\section{The volume rate of a grain in three dimensions}

\subsection{Premises and conventions}

A grain $D$ is a bounded body whose surface consists of finitely many faces. The faces are smooth up to their borders, and they meet in pairs along smooth edges, which close on themselves or end at corners. Let $\mathbf N$ be the unit normal pointing out of the grain, and let $\kappa_1,\kappa_2$ be the principal curvatures, counted positive where the surface bulges outwards. The symbol
\begin{equation}
H=\kappa_1+\kappa_2
\label{eq:H}
\end{equation}
denotes their sum, so that a ball of radius $R$ has $H=2/R$.

The boundaries obey three premises.
\begin{enumerate}
\item The boundary energy per area $\gamma$ and the mobility $M$ (velocity per driving pressure) are the same constants for all boundaries and all orientations.
\item Capillarity is the sole driving force, and velocity is proportional to driving pressure.
\item Triple lines and quadruple points exert no drag, so the tensions balance at each triple line throughout the motion.
\end{enumerate}

If a patch of face is displaced outwards by a small distance $\delta n$, its area changes by $\int H\,\delta n\,dA$, apart from terms at the border of the patch. The energy therefore rises by $\gamma H$ per unit area and unit displacement. The driving pressure along $\mathbf N$ is $-\gamma H$, and premise 2 gives the normal velocity
\begin{equation}
v_n=-M\gamma H .
\label{eq:v}
\end{equation}

At a triple line, let $\mathbf b_1,\mathbf b_2,\mathbf b_3$ be the unit vectors that are perpendicular to the line and point into the three boundaries. Balance of the equal tensions requires $\mathbf b_1+\mathbf b_2+\mathbf b_3=0$. Hence $|\mathbf b_1+\mathbf b_2|^2=|\mathbf b_3|^2$, or $2+2\,\mathbf b_1\cdot\mathbf b_2=1$, so that $\mathbf b_1\cdot\mathbf b_2=-1/2$. The same holds for the other pairs, and each grain fills a dihedral angle $2\pi/3$ at the line. The exterior angle $\alpha$ of an edge is the angle between the outward normals of its two faces, which is $\pi$ minus the dihedral angle. At a triple line
\begin{equation}
\alpha=\pi-\frac{2\pi}{3}=\frac{\pi}{3}.
\label{eq:alpha}
\end{equation}

\subsection{From boundary motion to an integral of curvature}

The volume swept per unit time is the surface integral of the normal velocity. Edges and corners have zero area and add nothing to it. With \eqref{eq:v},
\begin{equation}
\frac{dV}{dt}=\int_{\partial D}v_n\,dA=-M\gamma\int_{\rm faces}H\,dA .
\label{eq:flux}
\end{equation}
The remaining task is geometric: the integral of $H$ over the faces has to be expressed by linear measures of the grain.

\subsection{The mean-width measure}

For a unit vector $\mathbf u$ and a real number $p$, let $\Pi(\mathbf u,p)$ be the plane $\mathbf u\cdot\mathbf x=p$. The section $D\cap\Pi$ is a plane region. Its Euler characteristic $\chi$ is the number of its connected pieces minus the number of its holes. Angle brackets denote the average over all directions $\mathbf u$, uniform on the unit sphere. The mean-width measure is defined by
\begin{equation}
\mathcal L(D)=2\left\langle\int_{-\infty}^{\infty}\chi\bigl(D\cap\Pi(\mathbf u,p)\bigr)\,dp\right\rangle .
\label{eq:L}
\end{equation}
If $D$ is convex, each section through its interior is one piece without holes and has $\chi=1$. The integral over $p$ is then the caliper diameter $w(\mathbf u)$, the distance between the two tangent planes normal to $\mathbf u$. Thus $\mathcal L=2\langle w\rangle$ for a convex grain, and a ball of radius $R$ has $\mathcal L=4R$.

The aim of the next steps is the identity
\begin{equation}
2\pi\mathcal L(D)=\int_{\rm faces}H\,dA+\int_{\rm edges}\alpha\,d\ell ,
\label{eq:identity}
\end{equation}
valid for bodies of the stated kind whose exterior angles satisfy $0<\alpha<\pi$.

\subsection{Turning of the boundary of a section}

Fix $\mathbf u$. By Sard's theorem, for almost every $p$ the plane $\Pi$ cuts faces and edges transversally and misses the corners of $D$. The section is then bounded by simple closed loops that are smooth except where $\Pi$ crosses an edge. Run along each loop with the region on the left. Hopf's theorem on turning tangents states that the tangent turns by $2\pi$ on an outer loop and by $-2\pi$ on the border of a hole. Adding the loops gives
\begin{equation}
2\pi\chi(D\cap\Pi)=\int\kappa\,ds+\sum_j\beta_j ,
\label{eq:hopf}
\end{equation}
where $\kappa$ is the curvature of the section's border, positive where the region bulges outwards, and $\beta_j$ is the jump of the tangent direction at the crossing with edge $j$. Because the dihedral angles are smaller than $\pi$, each such corner of the section is convex and $0<\beta_j<\pi$.

Integrating \eqref{eq:hopf} over $p$ and averaging over $\mathbf u$ yields, by \eqref{eq:L},
\begin{equation}
\pi\mathcal L=\left\langle\int dp\int\kappa\,ds\right\rangle+\left\langle\int dp\sum_j\beta_j\right\rangle .
\label{eq:split}
\end{equation}
The two terms belong to the faces and to the edges, and they are evaluated in turn.

\subsection{Contribution of the faces}

At a point of a face let $\theta$ be the angle between $\mathbf u$ and $\mathbf N$. The part of $\mathbf u$ tangential to the face has length $\sin\theta$. The height $\mathbf u\cdot\mathbf x$ thus grows at the rate $\sin\theta$ along the steepest path on the face, and the strip cut out by the planes $p$ and $p+dp$ has the width $dp/\sin\theta$. Therefore
\begin{equation}
dp\,ds=\sin\theta\,dA .
\label{eq:strip}
\end{equation}

Let $\mathbf c(s)$ be the section curve, with unit tangent $\mathbf T$, and let $\boldsymbol\nu$ be its outward normal within $\Pi$. Then $\mathbf c''=-\kappa\boldsymbol\nu$. The component of $\mathbf c''$ along $\mathbf N$ is $-\kappa_n(\mathbf T)$, where $\kappa_n(\mathbf T)$ is the normal curvature of the face in the direction $\mathbf T$. The vector $\boldsymbol\nu$ is the normalised projection of $\mathbf N$ on $\Pi$, so $\mathbf N\cdot\boldsymbol\nu=\sin\theta$. Taking the scalar product with $\mathbf N$ gives Meusnier's relation
\begin{equation}
\kappa\sin\theta=\kappa_n(\mathbf T).
\label{eq:meusnier}
\end{equation}
Multiplication of \eqref{eq:strip} by $\kappa$ and use of \eqref{eq:meusnier} give $\kappa\,ds\,dp=\kappa_n(\mathbf T)\,dA$. The factor $\sin\theta$ has cancelled. The integrand $\kappa_n$ is bounded on the faces, so the average over $\mathbf u$ may be taken first, at a fixed surface point.

The tangent $\mathbf T$ is perpendicular to both $\mathbf u$ and $\mathbf N$. When $\mathbf u$ is uniform on the sphere, its azimuth about $\mathbf N$ is uniform, and so is the angle $\psi$ between $\mathbf T$ and the first principal direction. Euler's formula for the normal curvature then gives
\begin{equation}
\langle\kappa_n\rangle=\frac1{2\pi}\int_0^{2\pi}\left(\kappa_1\cos^2\psi+\kappa_2\sin^2\psi\right)d\psi=\frac H2 .
\label{eq:avk}
\end{equation}
The first term of \eqref{eq:split} is therefore $\frac12\int H\,dA$.

\subsection{Contribution of the edges}

Let $\mathbf t$ be the unit tangent of an edge at the point where $\Pi$ crosses it. Planes between $p$ and $p+dp$ cross an edge element of length $d\ell$ with
\begin{equation}
dp=|\mathbf u\cdot\mathbf t|\,d\ell .
\label{eq:dpedge}
\end{equation}
The quantity needed is thus $\langle|\mathbf u\cdot\mathbf t|\,\beta\rangle$ for an edge with exterior angle $\alpha$.

Let $\mathbf N(\varphi)$, $0\le\varphi\le\alpha$, be the unit vector perpendicular to $\mathbf t$ that rotates from the normal of one face to the normal of the other. Choose the sense of $\mathbf t$ such that $\mathbf N\times\mathbf N'=\mathbf t$, the prime denoting $d/d\varphi$. The projection of $\mathbf N$ on $\Pi$ is
\begin{equation}
\mathbf q=\mathbf N-(\mathbf u\cdot\mathbf N)\mathbf u,\qquad |\mathbf q|^2=1-(\mathbf u\cdot\mathbf N)^2 .
\label{eq:q}
\end{equation}
At $\varphi=0$ and $\varphi=\alpha$ the vector $\mathbf q$ is parallel to the in-plane normals of the two section lines that meet at the corner. The angle through which $\mathbf q$ turns is hence $\beta$. A vector in the plane $\Pi$ turns at the rate $\mathbf u\cdot(\mathbf q\times\mathbf q')/|\mathbf q|^2$. The parts of $\mathbf q$ and $\mathbf q'$ along $\mathbf u$ that were subtracted do not change the triple product, so $\mathbf u\cdot(\mathbf q\times\mathbf q')=\mathbf u\cdot(\mathbf N\times\mathbf N')=\mathbf u\cdot\mathbf t$. This has a fixed sign, the turning is monotonic, and
\begin{equation}
\beta=\int_0^\alpha\frac{|\mathbf u\cdot\mathbf t|}{1-(\mathbf u\cdot\mathbf N)^2}\,d\varphi .
\label{eq:beta}
\end{equation}

The vectors $\mathbf N,\mathbf N',\mathbf t$ are orthonormal, so $1-(\mathbf u\cdot\mathbf N)^2=(\mathbf u\cdot\mathbf t)^2+(\mathbf u\cdot\mathbf N')^2$. Multiplying \eqref{eq:beta} by $|\mathbf u\cdot\mathbf t|$ gives
\begin{equation}
|\mathbf u\cdot\mathbf t|\,\beta=\int_0^\alpha\frac{(\mathbf u\cdot\mathbf t)^2}{(\mathbf u\cdot\mathbf t)^2+(\mathbf u\cdot\mathbf N')^2}\,d\varphi=\int_0^\alpha\cos^2\omega\,d\varphi ,
\end{equation}
where $\omega$ is the azimuth of $\mathbf u$ about $\mathbf N(\varphi)$, measured from $\mathbf t$. For each fixed $\varphi$ this azimuth is uniform, and $\cos^2\omega$ has the average $1/2$. Hence
\begin{equation}
\bigl\langle|\mathbf u\cdot\mathbf t|\,\beta\bigr\rangle=\frac{\alpha}{2}.
\label{eq:edgeav}
\end{equation}
With \eqref{eq:dpedge}, the second term of \eqref{eq:split} is $\frac12\int\alpha\,d\ell$. Inserting both terms in \eqref{eq:split} and doubling proves \eqref{eq:identity}.

\subsection{The growth law}

Let all edges of the grain be triple lines, with lengths $e_i$. By \eqref{eq:alpha} the edge term of \eqref{eq:identity} is $(\pi/3)\sum_i e_i$, and
\begin{equation}
\int_{\rm faces}H\,dA=2\pi\mathcal L(D)-\frac{\pi}{3}\sum_i e_i .
\end{equation}
Substitution in \eqref{eq:flux} gives the MacPherson--Srolovitz law
\begin{equation}
\boxed{\;\frac{dV}{dt}=-2\pi M\gamma\left[\mathcal L(D)-\frac16\sum_i e_i\right]\;}
\label{eq:MS}
\end{equation}
The grain grows if the total length of its triple lines exceeds $6\mathcal L$, and it shrinks if that length is smaller than $6\mathcal L$.

A lens-shaped grain on a flat boundary tests the coefficients. Its two faces are equal spherical caps of radius $R$, and the flat boundary meets its rim. The angle $2\pi/3$ at the rim requires each cap to have the polar half-angle $\pi/3$. The rim has the length $e=2\pi R\sin(\pi/3)=\sqrt3\,\pi R$. The lens is convex and symmetric about its mid-plane. For a direction at polar angle $\theta\le\pi/2$ its half-width is $R(1-\frac12\cos\theta)$ if $\theta<\pi/3$, where the tangent plane touches a cap, and $R\sin(\pi/3)\sin\theta$ otherwise, where it touches the rim. Since $\mathcal L$ is four times the mean half-width,
\begin{equation}
\begin{aligned}
\mathcal L&=4R\left[\int_0^{\pi/3}\left(1-\tfrac12\cos\theta\right)\sin\theta\,d\theta+\frac{\sqrt3}{2}\int_{\pi/3}^{\pi/2}\sin^2\theta\,d\theta\right]\\
&=2R+\frac{\sqrt3\,\pi R}{6}.
\end{aligned}
\end{equation}
The bracket in \eqref{eq:MS} is $\mathcal L-e/6=2R$, and the law predicts $dV/dt=-4\pi M\gamma R$. Directly, the two caps have the total area $2\cdot2\pi R^2(1-\frac12)=2\pi R^2$ and $H=2/R$, so \eqref{eq:flux} gives the same rate.

\subsection{A columnar grain in a film}

Consider a film of thickness $h$ with flat, immobile surfaces. All grain boundaries run through the film and are perpendicular to its surfaces. A grain is then a prism over a plane region of area $A$ and perimeter $P$. The region is bounded by a single loop with $n$ sides, which may be curved, and $n$ corners.

Each lateral face is straight along the film normal, so $H$ equals the in-plane curvature $\kappa$ of the side. By \eqref{eq:v} the velocity does not depend on depth. The lateral faces remain perpendicular to the film surfaces, the grain remains a prism, and $V=hA$ with constant $h$.

The prism has two kinds of edge. The $n$ vertical edges are triple lines of length $h$, with exterior angle $\pi/3$. The two rims, of total length $2P$, are edges between a grain boundary and a film surface. Their dihedral angle is $\pi/2$, and their exterior angle is also $\pi/2$. They are not triple lines between three grains, so \eqref{eq:identity} has to be used with their own angle. The film surfaces have $H=0$ and $v_n=0$, so \eqref{eq:flux} holds unchanged, and
\begin{equation}
\frac{dV}{dt}=-2\pi M\gamma\left[\mathcal L-\frac16\,(nh)-\frac14\,(2P)\right].
\label{eq:film}
\end{equation}

The measure $\mathcal L$ follows from \eqref{eq:identity}. The lateral faces contribute $h\oint\kappa\,ds$ and the vertical edges $nh\pi/3$. Together they give $h$ times the total turning of the perimeter, which is $2\pi h$. The rims contribute $(\pi/2)(2P)=\pi P$. Hence
\begin{equation}
\mathcal L=h+\frac P2 .
\label{eq:Lprism}
\end{equation}
For a convex base the caliper diameter gives this result independently. In a direction at polar angle $\theta$ and azimuth $\phi$ the prism has the width $h|\cos\theta|+w_2(\phi)\sin\theta$, where $w_2$ is the width of the base. Cauchy's theorem for convex plane regions gives the mean of $w_2$ as $P/\pi$. On the sphere $|\cos\theta|$ has the mean $1/2$ and $\sin\theta$ has the mean $\pi/4$. Thus $\langle w\rangle=h/2+P/4$, and twice this is \eqref{eq:Lprism}.

Insertion of \eqref{eq:Lprism} in \eqref{eq:film} cancels the perimeter:
\begin{equation}
\frac{dV}{dt}=-2\pi M\gamma\,h\left(1-\frac n6\right).
\end{equation}
Division by $h$ gives the von Neumann--Mullins law
\begin{equation}
\boxed{\;\frac{dA}{dt}=\frac{\pi}{3}M\gamma\,(n-6)\;}
\label{eq:vNM}
\end{equation}
Under the stated premises the rate depends on the number of sides, and not on the thickness, the area or the shape of the sides. Had the rims been counted as triple lines with the coefficient $1/6$, a term $P/2-2P/6=P/6$ would have remained in the bracket.

\subsection{Numerical illustration: a four-sided column}

Take a model of a columnar aluminium film with thickness $h=$ 500 nm. The product $M\gamma$ is assumed to be 1000 nm$^2$\,s$^{-1}$ at the annealing temperature, so the rates and times below belong to the model. The grain has $n=4$ equal sides in the form of circular arcs, and neighbouring corners are $a=$ 1000 nm apart.

The corners turn the perimeter by $4\pi/3$ in total. The remaining $2\pi/3$ is shared by the four arcs, so each arc turns by $\delta=\pi/6$. Elementary geometry of the arcs gives
\begin{equation}
\rho=\frac{a}{2\sin(\delta/2)},\qquad P=4\rho\delta,\qquad A=a^2+2\rho^2(\delta-\sin\delta),
\end{equation}
where $\rho$ is the radius of the arcs and the second term of $A$ is the area of the four circular segments outside the square of side $a$. The values are $\rho=$ 1930 nm, $P=$ 4050 nm and $A=$ 1.18 × 10⁶ nm$^2$.

The terms of \eqref{eq:film} are as follows.
\begin{center}
\begin{tabular}{lr}
Term & Value (nm)\\
\hline
$\mathcal L=h+P/2$ & 2523\\
Triple lines, $4h/6$ & 333.3\\
Rims, $2P/4$ & 2023\\
Bracket & 166.7\\
\end{tabular}
\end{center}
The bracket is positive, and the grain loses volume at the rate 1.05 × 10⁶ nm$^3$\,s$^{-1}$. Division by $h$ gives an area loss of 2090 nm$^2$\,s$^{-1}$, in agreement with \eqref{eq:vNM} for $n=4$. A direct count confirms it: the sides of curvature $1/\rho$ move inwards at the speed $M\gamma/\rho$ along the length $P$, and $M\gamma P/\rho=(2\pi/3)M\gamma$.

The measure $\mathcal L$ and the rim term rise in parallel as the corner distance $a$ grows, while the bracket stays at 166.7 nm. The curves show the terms of \eqref{eq:film} for four-sided grains of the same shape but different size, with the thickness fixed at $h=$ 500 nm.

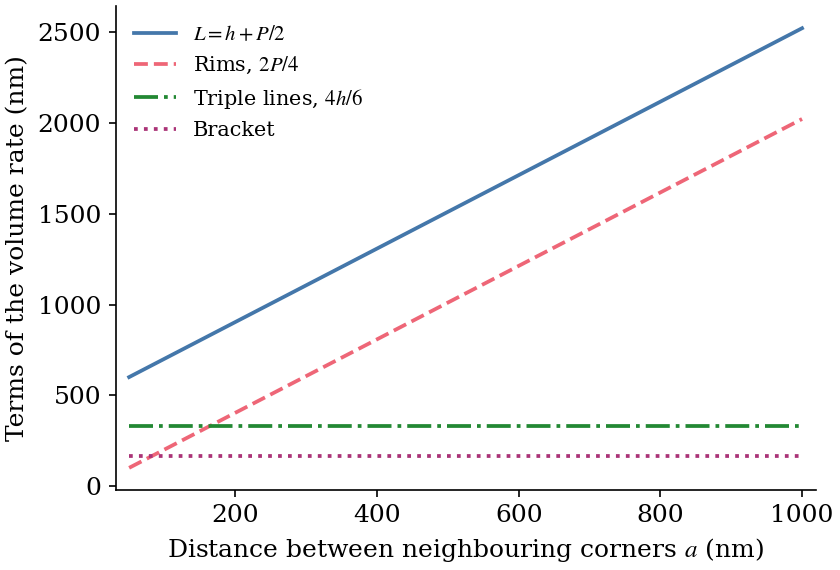

As long as the grain keeps four sides, this rate is constant. If it does so until it vanishes, its remaining lifetime is
\begin{equation}
t_{\rm v}=\frac{3A}{2\pi M\gamma},
\end{equation}
which is 562 s for the model film.